## Apparent enthalpy of volatilisation of an oligomeric halide

A condensed halide MX evaporates as the oligomers (MX)$_j$ with partial pressures $p_j$. The total metal pressure is

$$P=\sum_j j\,p_j ,$$

which counts each oligomer with the number of metal atoms it carries. The problems below derive

$$\frac{d\ln P}{d(1/T)}=-\frac{1}{R}\sum_j w_j\,\Delta H_j,\qquad w_j=\frac{j\,p_j}{P},$$

where $\Delta H_j$ is the enthalpy of the reaction $j\,\mathrm{MX(c)}\to(\mathrm{MX})_j\mathrm{(g)}$ per mole of **oligomer** formed. The apparent enthalpy of volatilisation is defined as $H_{\rm app}=-R\,d\ln P/d(1/T)$.

**Premises.** The gas is ideal. The condensed phase is pure MX of fixed composition, without a phase change in the temperature range considered. Its chemical potential $\mu_c$ per mole of MX is taken as a function of $T$ alone. The gas is saturated, so every oligomer is in equilibrium with the condensed phase. The standard pressure is $p^\circ=$ 100 kPa.

### Problem 1. The pressure of one oligomer

*Find $p_j(T)$ and its slope against $1/T$. Show that the pressure of free halogen does not enter.*

**Solution.** Equilibrium of $j\,\mathrm{MX(c)}\rightleftharpoons(\mathrm{MX})_j\mathrm{(g)}$ requires

$$j\mu_c(T)=\mu_j^\circ(T)+RT\ln\frac{p_j}{p^\circ}.$$

With $\Delta G_j=\mu_j^\circ-j\mu_c$ this gives

$$\ln\frac{p_j}{p^\circ}=-\frac{\Delta G_j}{RT}.$$

The derivative of $\Delta G_j/T$ follows from the product rule and $d/d(1/T)=-T^2\,d/dT$:

$$\frac{d(\Delta G_j/T)}{d(1/T)}=\Delta G_j-T\frac{d\Delta G_j}{dT}=\Delta G_j+T\Delta S_j=\Delta H_j .$$

Hence

$$\frac{d\ln p_j}{d(1/T)}=-\frac{\Delta H_j}{R}.$$

This step holds for a temperature-dependent $\Delta H_j$ as well, since no integration was made.

The reaction forms one mole of (MX)$_j$ from $j$ moles of MX. The enthalpy in the slope therefore refers to one mole of oligomer. Per mole of metal it would be $\Delta H_j/j$.

The oligomer and the condensed phase have the same ratio of M to X, so X$_2$ does not appear in the reaction. Under the premises, $p_j$ depends on temperature alone, whatever the pressure of free halogen.

### Problem 2. The slope of the total metal pressure

*Show that $P$ measures the metal content of the gas, and derive $H_{\rm app}$. Rewrite the result for enthalpies quoted per mole of MX.*

**Solution.** A volume $V$ of ideal gas contains $n_j=p_jV/(RT)$ moles of (MX)$_j$. The amount of metal in it is

$$\sum_j j\,n_j=\frac{V}{RT}\sum_j j\,p_j=\frac{PV}{RT}.$$

Thus $P$ is the pressure that the gas would exert if each metal atom were carried by a separate molecule at the same $T$ and $V$.

Differentiating the sum term by term and using Problem 1,

$$\frac{dP}{d(1/T)}=\sum_j j\,p_j\,\frac{d\ln p_j}{d(1/T)}=-\frac1R\sum_j j\,p_j\,\Delta H_j .$$

Division by $P$ yields

$$H_{\rm app}=\sum_j w_j\,\Delta H_j,\qquad w_j=\frac{j\,p_j}{P},\qquad \sum_j w_j=1 .$$

The weight $w_j$ is the fraction of the gaseous metal atoms that are bound in (MX)$_j$. Since the weights are non-negative and add to one, $H_{\rm app}$ lies between the smallest and the largest $\Delta H_j$ of the species present.

If a table quotes $h_j=\Delta H_j/j$ per mole of MX, substitution gives

$$H_{\rm app}=\sum_j j\,w_j\,h_j .$$

For a vapour of a single oligomer this becomes $H_{\rm app}=j\,h_j$. The slope then exceeds a positive enthalpy per mole of metal by the factor $j$.

### Problem 3. Slope, gauge reading and heat

*Three averages can be formed from the same vapour: the slope of $P$, the slope of the summed vapour pressure $P_g=\sum_j p_j$, and the heat absorbed per mole of metal removed. Relate them.*

**Solution.** Let $x_j=p_j/P_g$ be the mole fraction of (MX)$_j$ among the halide molecules, and let $\nu=\sum_j j\,x_j=P/P_g$ be the mean number of metal atoms per molecule. The steps of Problem 2, with the factor $j$ left out, give the apparent enthalpy of the summed pressure:

$$H_g=-R\frac{d\ln P_g}{d(1/T)}=\sum_j x_j\,\Delta H_j .$$

Now let the vapour be carried away in the proportions of its partial pressures. For each mole of molecules, the layer absorbs the heat $\sum_jx_j\Delta H_j$ at constant pressure and loses $\nu$ moles of metal. The heat per mole of metal is

$$H_M=\frac{H_g}{\nu}=\frac{\sum_j p_j\,\Delta H_j}{P}=\sum_j w_j\,\frac{\Delta H_j}{j}.$$

Subtraction from the result of Problem 2 gives

$$H_{\rm app}-H_M=\sum_j w_j\left(1-\frac1j\right)\Delta H_j .$$

With positive $\Delta H_j$ and at least one species with $j>1$ present, the right side is positive. The slope of $P$ is then larger than the heat per mole of metal.

For the two slopes, $w_j=j\,x_j/\nu$ leads to

$$H_{\rm app}-H_g=\frac{1}{\nu}\left(\sum_j j\,x_j\Delta H_j-\nu\sum_j x_j\Delta H_j\right)=\frac{\mathrm{Cov}_x(j,\Delta H)}{\nu},$$

where the covariance is taken with the mole fractions $x_j$. The slopes of $P$ and $P_g$ agree when this covariance vanishes, as it does for a single species.

### Problem 4. Curvature of the vapour-pressure line

*Find $dH_{\rm app}/dT$. Let $\Delta C_j=d\Delta H_j/dT$ be the heat-capacity change of the $j$-th reaction.*

**Solution.** Since $\ln w_j=\ln j+\ln p_j-\ln P$,

$$\frac{d\ln w_j}{dT}=\frac{\Delta H_j-H_{\rm app}}{RT^2}.$$

The metal thus shifts on heating towards species whose $\Delta H_j$ lies above the current average. Differentiating $H_{\rm app}=\sum_jw_j\Delta H_j$ gives

$$\frac{dH_{\rm app}}{dT}=\sum_j w_j\,\Delta C_j+\frac{1}{RT^2}\sum_j w_j\,\Delta H_j\left(\Delta H_j-H_{\rm app}\right).$$

The last sum equals the variance of $\Delta H_j$, because $\sum_jw_j(\Delta H_j-H_{\rm app})=0$ allows one to subtract $H_{\rm app}$ from the first factor. Therefore

$$\frac{dH_{\rm app}}{dT}=\sum_j w_j\,\Delta C_j+\frac{\mathrm{Var}_w(\Delta H)}{RT^2}.$$

With $\Delta C_j=0$, the second derivative of the vapour-pressure line is

$$\frac{d^2\ln P}{d(1/T)^2}=\frac{\mathrm{Var}_w(\Delta H)}{R^2}\ge0 .$$

A plot of $\ln P$ against $1/T$ is then convex if species with different $\Delta H_j$ coexist. It bends although each separate $\ln p_j$ is a straight line.

### Problem 5. Monomer and trimer

*Let the vapour consist of MX and (MX)$_3$, with $\Delta H_j$ and $\Delta S_j$ independent of temperature. Express $H_{\rm app}$ through the temperature $T_*$ at which both species carry equal amounts of metal. Explain how an exothermic trimerisation can accompany a trimer share that rises on heating.*

**Solution.** With $\Delta G_j=\Delta H_j-T\Delta S_j$, the partial pressures are

$$p_j=p^\circ\exp\left(\frac{\Delta S_j}{R}-\frac{\Delta H_j}{RT}\right),\qquad j=1,3,$$

and $P=p_1+3p_3$. Let $D=\Delta H_3-\Delta H_1$. The ratio of metal carried by trimer to metal carried by monomer is

$$\frac{3p_3}{p_1}=\exp\left(\ln3+\frac{\Delta S_3-\Delta S_1}{R}-\frac{D}{RT}\right).$$

For $D>0$ and $\Delta S_3-\Delta S_1+R\ln3>0$, it equals one at the positive temperature

$$T_*=\frac{D}{\Delta S_3-\Delta S_1+R\ln 3}.$$

The term $R\ln3$ comes from counting metal atoms; equality of the partial pressures themselves would lack it. Eliminating the entropies in favour of $T_*$ gives

$$w_3=\left[1+\exp\left(\frac{D}{R}\left(\frac1T-\frac1{T_*}\right)\right)\right]^{-1},$$

$$H_{\rm app}=\Delta H_1+D\,w_3 .$$

At $T_*$ the apparent enthalpy is the arithmetic mean of $\Delta H_1$ and $\Delta H_3$. The variance of the two-valued distribution is $w_1w_3D^2$, so Problem 4 gives

$$\frac{dH_{\rm app}}{dT}=\frac{w_1w_3D^2}{RT^2}.$$

The gas reaction $3\,\mathrm{MX}\to(\mathrm{MX})_3$ has the enthalpy $\Delta H_t=\Delta H_3-3\Delta H_1$ and the equilibrium constant $K_t=p_3(p^\circ)^2/p_1^3$. Hence

$$\ln\frac{p_3}{p_1}=\ln K_t+2\ln\frac{p_1}{p^\circ}.$$

If $\Delta H_t<0$, heating lowers $K_t$. Over the condensed phase, however, heating also raises $p_1$ when $\Delta H_1>0$. The two contributions to the slope of $\ln(p_3/p_1)$ against $1/T$ add to

$$-\frac{\Delta H_3-3\Delta H_1}{R}-\frac{2\Delta H_1}{R}=-\frac{D}{R}.$$

The sign of $D$, not that of $\Delta H_t$, decides how the trimer share of a saturated vapour changes. For $D>0$ it rises on heating.

### Problem 6. The slope between two temperatures

*Two runs at $T_a<T_b$ give the metal pressures $P_a$ and $P_b$. What enthalpy follows from their ratio in the monomer–trimer model with $D\ne0$? On which side does an extrapolation from $T_b$ with its local slope miss $P_a$?*

**Solution.** Put $u=1/T$, so that $u_a>u_b$. Integrating the definition of $H_{\rm app}$ gives

$$R\ln\frac{P_b}{P_a}=\int_{u_b}^{u_a}H_{\rm app}\,du .$$

The two-point enthalpy

$$\bar H=\frac{R\ln(P_b/P_a)}{1/T_a-1/T_b}$$

is therefore the mean of $H_{\rm app}$ over the interval in $1/T$. Since both species are present and $D\ne0$, Problem 5 makes $H_{\rm app}$ increase with $T$, and hence

$$H_{\rm app}(T_a)<\bar H<H_{\rm app}(T_b).$$

Extrapolation with the slope at $T_b$ replaces $\bar H$ by the larger $H_{\rm app}(T_b)$:

$$P_a^{\rm tan}=P_b\exp\left[-\frac{H_{\rm app}(T_b)}{R}\left(\frac1{T_a}-\frac1{T_b}\right)\right]<P_a .$$

The tangent underestimates the metal pressure at the lower temperature, as the convexity found in Problem 4 requires.

### Problem 7. Removing an AgCl layer from a silver line

*Chlorine has converted the surface of a silver line into AgCl. An inert carrier gas, free of silver at the inlet, removes the layer at 650 K or 700 K. Find the apparent enthalpy, the removal rate and the heat demand for a vapour of AgCl and Ag$_3$Cl$_3$.*

*The model assumes the following vaporisation data, constant in temperature and per mole of molecules formed:*

| Species | $\Delta H_j$ (kJ/mol) | $\Delta S_j$ (J/(mol K)) |
|---|---|---|
| AgCl, $j=1$ | 220 | 150 |
| Ag$_3$Cl$_3$, $j=3$ | 260 | 200 |

*The carrier flow is $\dot n_c=$ 10⁻⁶ mol/s, its partial pressure at the outlet is $p_c=$ 100 Pa, and the uniformly exposed area is $A=$ 1 cm². The gas leaves saturated, with all species moving at a common velocity. The rock-salt lattice constant is $a=$ 5.546 Å (compiled value, Jana 2018); it is assumed to apply to the layer at both temperatures.*

**Solution.** The rock-salt cell contains four formula units, so the molar volume of the layer is

$$V_m=\frac{N_Aa^3}{4},$$

or 25.7 cm³/mol. At the outlet the molar flows are in the ratio of the partial pressures. The silver flow and the speed at which the layer thins are thus

$$\dot n_{\rm Ag}=\dot n_c\frac{P}{p_c},\qquad v=\frac{V_m\dot n_c}{A\,p_c}\,P .$$

At fixed $\dot n_c$, $p_c$, $A$ and $V_m$, the speed is proportional to $P$. Its logarithmic slope against $1/T$ is therefore $-H_{\rm app}/R$.

The enthalpy difference is $D=$ 40 kJ/mol, and the two species carry equal amounts of silver at $T_*=$ 676 K. This temperature lies between the two process temperatures. The formulas of Problems 3 and 5 give for the model:

| Quantity | 650 K | 700 K |
|---|---|---|
| $p_1$ (mPa) | 0.0143 | 0.262 |
| $p_3$ (mPa) | 0.00357 | 0.111 |
| $P=p_1+3p_3$ (mPa) | 0.0250 | 0.596 |
| $w_3$ | 0.428 | 0.560 |
| $H_{\rm app}$ (kJ/mol) | 237.1 | 242.4 |
| $H_M$ (kJ per mole of Ag) | 162.9 | 145.4 |
| $v$ (nm/s) | 6.43 × 10⁻⁵ | 0.00153 |

At 700 K the trimer has the lower partial pressure but carries more than half of the silver. The trimerisation enthalpy is $\Delta H_t=$ −400 kJ/mol, yet $w_3$ rises with temperature because $D$ is positive.

The ratio of the two removal speeds gives the two-point enthalpy $\bar H=$ 239.8 kJ/mol. It lies between the two local values of $H_{\rm app}$, as Problem 6 requires. At 700 K the apparent enthalpy grows by 96.8 J/mol per kelvin, although both reaction enthalpies are constant.

Starting from the speed at 700 K, one can now compare two estimates for 650 K:

- With the local slope $H_{\rm app}(T_b)$, the estimate is 6.21 × 10⁻⁵ nm/s. This is 0.966 times the model's speed, on the low side as predicted.
- With the heat per mole of silver $H_M(T_b)$ put in place of the slope, the estimate is 2.24 × 10⁻⁴ nm/s. This is 3.48 times the model's speed.

The second estimate fails because $H_M$ divides the trimer enthalpy by three, whereas the temperature dependence of $p_3$ contains the enthalpy of a whole trimer.

The enthalpies $H_{\rm app}$ and $H_M$ are plotted against temperature for the model vapour, with $\Delta H_1=$ 220 kJ/mol, $\Delta H_3=$ 260 kJ/mol, $\Delta S_1=$ 150 J/(mol K) and $\Delta S_3=$ 200 J/(mol K) held fixed. On heating $H_{\rm app}$ rises while $H_M$ falls, so the gap between them widens. The vertical line marks $T_*=$ 676 K, where monomer and trimer carry equal amounts of silver.

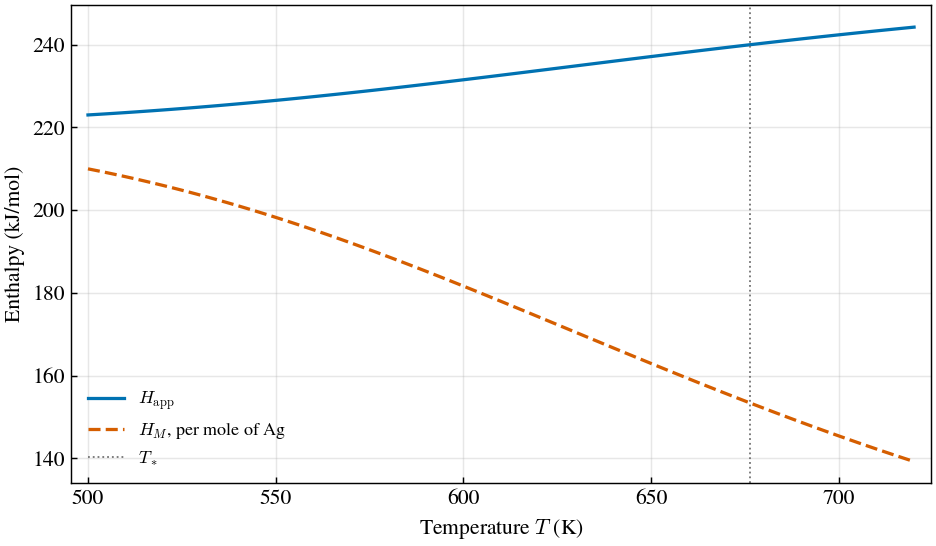

The heat demand does require $H_M$. At 700 K the layer absorbs

$$\dot Q=\dot n_{\rm Ag}H_M,$$

which is 8.66 × 10⁻⁴ mW. Thus the model uses $H_{\rm app}=\sum_jw_j\Delta H_j$ to convert a removal speed from one temperature to another, and $H_M=\sum_jw_j\Delta H_j/j$ to balance the heat of removal.